# Why does half of a strong accumulation layer lie within $2\varepsilon_s k_BT/(eQ)$ of the insulator?

**Question.** The n-type polysilicon gate of a capacitive phase shifter is at 300 K and holds 10¹² accumulated electrons per cm². For strong, nondegenerate accumulation I have the classical profile

$$N(x)=\frac{N_s}{(1+x/a)^2},\qquad a=\frac{2\varepsilon_s k_BT}{eQ},$$

with half of the sheet between $x=0$ and $x=a$. How does this follow, preferably in two independent ways, and what does each way assume? What carrier profile does the optical mode then see?

---

**Answer.**

## Conventions and model

The insulator ends at $x=0$ and the gate fills $x>0$. The elementary charge $e$ is positive, $N(x)$ is the electron density, and $N_s=N(0)$. The number of electrons per area is $S=\int_0^\infty N\,dx$, and $Q=eS$ is the magnitude of their charge per area. The permittivity $\varepsilon_s=\varepsilon_r\varepsilon_0$ is uniform.

The gate is modelled as a uniform semiconductor without grain boundaries. Dopant charge and holes are left out of both derivations; the dopants return in the last section.

Both derivations use the number of electrons per area that lie deeper than $x$,

$$\sigma(x)=\int_x^\infty N(x')\,dx',\qquad \sigma(0)=S,\qquad N=-\frac{d\sigma}{dx}.$$

## Derivation 1: integrate the Poisson–Boltzmann equation

The charge density is $-eN$, so Poisson's equation for the potential $\phi$ reads $\phi''=eN/\varepsilon_s$. In equilibrium, nondegenerate electrons obey

$$N=N_s\exp\!\left[\frac{e(\phi-\phi_s)}{k_BT}\right],\qquad \phi_s=\phi(0).$$

Define $u=e(\phi_s-\phi)/k_BT$, so that $u(0)=0$ and $N=N_s\exp(-u)$. Define also a length $a$ by

$$a^2=\frac{2\varepsilon_s k_BT}{e^2N_s}.$$

Poisson's equation becomes

$$u''=-\frac{2}{a^2}\exp(-u).$$

Multiply by $u'$ and integrate once:

$$u'^2=\frac{4}{a^2}\exp(-u)+C.$$

Deep in the gate both the density and the field vanish, hence $C=0$. By Gauss's law $\phi'(x)=-e\sigma(x)/\varepsilon_s$, which is negative, so $u'$ is positive:

$$u'=\frac{2}{a}\exp(-u/2).$$

Separating the variables and integrating from the interface gives

$$2\left[\exp(u/2)-1\right]=\frac{2x}{a}\quad\Longrightarrow\quad \exp(u/2)=1+\frac{x}{a}.$$

Since $N=N_s\exp(-u)$,

$$N(x)=\frac{N_s}{(1+x/a)^2}.$$

It remains to express $a$ through the sheet charge. The integral of the profile is $S=N_sa$. Inserting $N_s=S/a$ into the definition of $a^2$ gives $a^2=2\varepsilon_sk_BT\,a/(e^2S)$, and therefore

$$\boxed{a=\frac{2\varepsilon_s k_BT}{e^2S}=\frac{2\varepsilon_s k_BT}{eQ}}$$

The part of the sheet between $0$ and $x$ is

$$\int_0^x N\,dx'=S\,\frac{x/a}{1+x/a},$$

which equals $S/2$ at $x=a$.

## Derivation 2: minimise the free energy

This route uses neither the Boltzmann relation nor a second-order differential equation. At fixed $T$ and $S$, the equilibrium profile minimises the Helmholtz free energy. The field in the insulator is fixed by the fixed charges, so its energy is a constant. The gate contributes, per area,

$$\mathcal F=\int_0^\infty\left[\frac{\varepsilon_s E^2}{2}+k_BT\,N\left(\ln\frac{N}{N_c}-1\right)\right]dx .$$

The second term is the free energy of an ideal classical gas, with $N_c$ the effective density of states of the band. Gauss's law gives the field magnitude $E=e\sigma/\varepsilon_s$.

Now describe the layer by $x(\sigma)$ instead of $N(x)$. For a positive density $\sigma$ falls steadily with depth, and

$$g(\sigma)=-\frac{dx}{d\sigma}=\frac1N>0$$

is the depth occupied per unit of sheet density. With $dx\to g\,d\sigma$ and $Ng=1$,

$$\mathcal F=\int_0^S\left[\frac{e^2\sigma^2}{2\varepsilon_s}\,g-k_BT\ln(gN_c)-k_BT\right]d\sigma .$$

The integrand contains $g$ but no derivative of $g$. The gate is a half-space, so no condition on the total depth links the values of $g$ at different $\sigma$. Each value can therefore be chosen separately:

$$\frac{e^2\sigma^2}{2\varepsilon_s}-\frac{k_BT}{g}=0\quad\Longrightarrow\quad N=\frac1g=\frac{e^2\sigma^2}{2\varepsilon_sk_BT}.$$

The second derivative of the integrand with respect to $g$ is $k_BT/g^2>0$, so this is the minimum at every $\sigma$, and hence the minimum of $\mathcal F$.

The depth follows from one integral:

$$x(\sigma)=\int_\sigma^S g\,d\sigma'=\frac{2\varepsilon_sk_BT}{e^2}\left(\frac1\sigma-\frac1S\right)=a\left(\frac S\sigma-1\right),$$

with $a=2\varepsilon_sk_BT/(e^2S)$, as before. Setting $\sigma=S/2$ gives $x=a$ at once. Solving for $\sigma$ and differentiating gives the profile:

$$\sigma=\frac{S}{1+x/a},\qquad N=-\frac{d\sigma}{dx}=\frac{S/a}{(1+x/a)^2}.$$

The minimum condition also shows that the field term equals $k_BT$ for each electron. The field energy in the layer is thus $Sk_BT$ per area.

## Numbers for the gate

Take an assumed relative permittivity $\varepsilon_r=$ 12. The model then gives:

| Quantity | Value |
|---|---|
| Half-sheet depth $a$ | 3.43 nm |
| Surface density $N_s=S/a$ | 2.92 × 10¹⁸ cm⁻³ |
| Surface field $Q/\varepsilon_s$ | 1.51 × 10⁵ V/cm |
| Depth holding nine tenths of the sheet, $9a$ | 30.9 nm |

At fixed temperature, doubling $Q$ halves $a$ and quadruples $N_s$.

The integral of the profile from the interface to $x$, divided by $S$, is plotted for sheet densities of 2.5 × 10¹¹, 5 × 10¹¹ and 10¹² cm⁻², with $T=$ 300 K and $\varepsilon_r=$ 12 held fixed. Each curve reaches one half at its own $a$, which moves towards the insulator as $S$ grows. Beyond that depth the curves rise only slowly, because the other half of the sheet lies in the long tail.

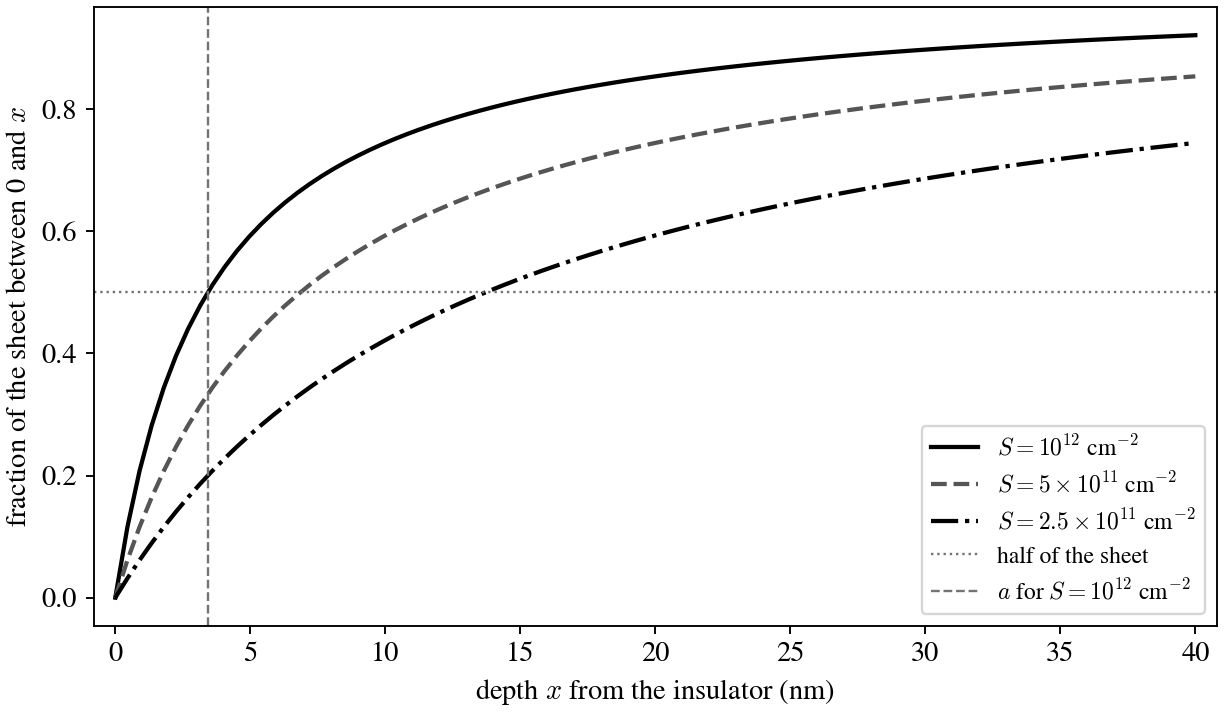

## What the mode sees

Let the local index change be proportional to $N$, and let the mode's weight in the gate fall as $\exp(-x/L)$, with an assumed $L=$ 100 nm. Relative to the same sheet placed at $x=0$, the first-order phase shift is reduced by the factor

$$\eta=\frac1S\int_0^\infty N(x)\exp(-x/L)\,dx=\int_0^\infty\frac{\exp(-st)}{(1+t)^2}\,dt,\qquad s=\frac aL .$$

Integration by parts gives

$$\eta=1-s\exp(s)\,E_1(s),\qquad E_1(s)=\int_s^\infty\frac{\exp(-z)}{z}\,dz .$$

Here $\eta=$ 0.900. Placing the entire sheet at $x=a$ would give $\exp(-s)=$ 0.966, which is larger. The difference comes from the tail: $N$ falls as $1/x^2$, so the mean depth $\int xN\,dx/S$ diverges logarithmically. The length $a$ is a median depth, not a mean depth, and the overlap needs the full profile.

## What each route assumes

**Derivation 1** assumes the Boltzmann relation, which means a constant electrochemical potential and nondegenerate electrons. It also assumes that the field vanishes deep in the gate.

**Derivation 2** assumes the ideal-gas free energy, a fixed sheet density and a field energy computed from the average charge density. It does not assume the Boltzmann relation but yields it. Differentiating $N=e^2\sigma^2/(2\varepsilon_sk_BT)$ gives

$$k_BT\,\frac{d\ln N}{dx}=-\frac{e^2\sigma}{\varepsilon_s}=e\,\frac{d\phi}{dx}.$$

**Both** assume a planar half-space, uniform $\varepsilon_s$, thermal equilibrium and one carrier type. Three further shared premises can be checked for this gate.

*Nondegeneracy.* At equal chemical potential, the Boltzmann occupation of a state exceeds the Fermi–Dirac one by a fraction equal to the Boltzmann occupation itself. This fraction is largest at the band edge, where it is $N_s/N_c$ at the interface. For an assumed $N_c=$ 3 × 10¹⁹ cm⁻³ it is 0.0972.

*No dopant charge.* Add uniform ionised donors of density $N_D$, and let $S$ and $\sigma$ count electrons in excess of donors. With $v=e\phi/k_BT$ and $\phi=0$ deep in the gate, $N=N_D\exp(v)$ and

$$v''=\frac{e^2N_D}{\varepsilon_sk_BT}\left[\exp(v)-1\right].$$

Multiply by $v'$, integrate, and use $v'=-e^2\sigma/(\varepsilon_sk_BT)$. In terms of $y=Na/S$ and $r=N_Da/S$,

$$\frac{\sigma^2}{S^2}=y-r-r\ln\frac yr .$$

Since $dy/dx=yv'=-2y\sigma/(aS)$, the depth holding half of the excess is

$$x_{1/2}=a\int_{y_h}^{y_s}\frac{dy}{2y\sqrt{y-r-r\ln(y/r)}},$$

where $\sigma=S$ at $y_s$ and $\sigma=S/2$ at $y_h$. For an assumed $N_D=$ 10¹⁶ cm⁻³ this gives 3.30 nm, against $a=$ 3.43 nm without donors.

*Classical motion.* Consider force-free electrons at a hard wall, with standing waves $\sin qx$ and thermal weights $\exp(-q^2\ell^2)$, where $\ell=\hbar/\sqrt{2m^*k_BT}$. Their density relative to its value far from the wall is

$$\frac{\int_0^\infty 2\sin^2(qx)\exp(-q^2\ell^2)\,dq}{\int_0^\infty\exp(-q^2\ell^2)\,dq}=1-\exp(-x^2/\ell^2).$$

The wall thus removes the content of a layer of thickness $\sqrt\pi\,\ell/2$. For an assumed mass $m^*=$ 0.9 $m_e$ normal to the interface, this is 1.13 nm, more than a quarter of $a$. The length $a$ is therefore the *classical* thickness: its profile peaks at the insulator, whereas wavefunctions that vanish at a hard wall give zero density there.